A buried, coherent layer of thickness $h$ has misfit $f$ to its substrate. You measure its mean growth-direction strain $e_{zz}$, relative to the distant substrate, in a cross-sectional foil of thickness $t$. Two formulas turn strain into misfit: $e_{zz}=\frac{1+\nu}{1-\nu}f$ for an uncut wafer (bulk) and $e_{zz}=(1+\nu)f$ for a very thin foil. The curves come from isotropic linear elasticity, with equal stiffness in layer and substrate and strain averaged through the foil.

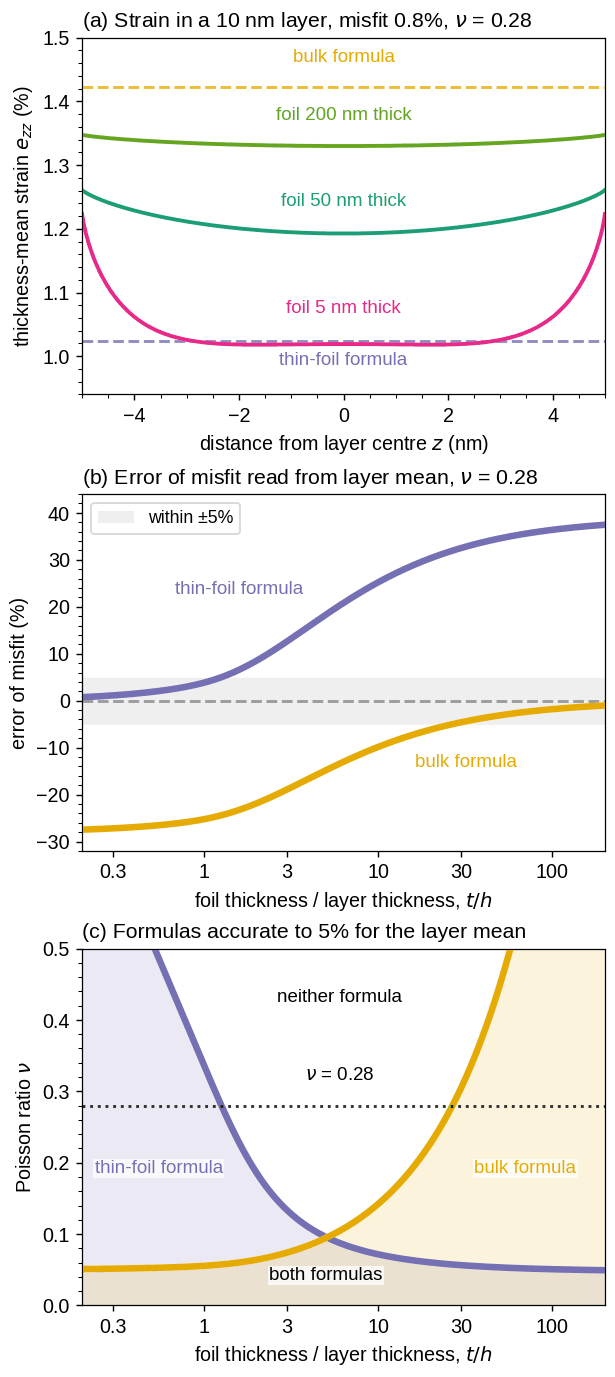

**One foil, 130 nm thick, contains well-separated layers of many thicknesses, all with $\nu=0.28$. Which formula gives the misfit within 5%, and for which layers?**

A. Thin-foil formula below about 5 nm; bulk formula above about 100 nm

B. Bulk formula below about 26 nm; thin-foil formula above it

C. Bulk formula below about 5 nm; thin-foil formula above about 100 nm

D. Bulk formula below about 100 nm; thin-foil formula above about 5 nm

**Answer: C.** Follow the dotted line in panel (c). It leaves the blue region at $t/h\approx1.3$ and enters the yellow one at $t/h\approx27$. With $t=130$ nm, these limits become $h\approx130/1.3=100$ nm and $h\approx130/27\approx5$ nm. A single foil is therefore "thin" for its thickest layers and "bulk" for its thinnest: what counts is the ratio, because stress relief at the foil faces acts over distances set by $t$.

**Why the others fail**

- **A** has the right limits but reverses the axis: in a fixed foil, a thinner layer lies further to the right.
- **B** takes its border from the point where the two boundary curves cross. Read the Poisson ratio at that point: it is far below the dotted line.
- **D** would let both formulas work between 5 and 100 nm, but there the dotted line runs through white. In that gap, the curves in panel (b) lie on opposite sides of zero, so the two formulas still bracket the true misfit.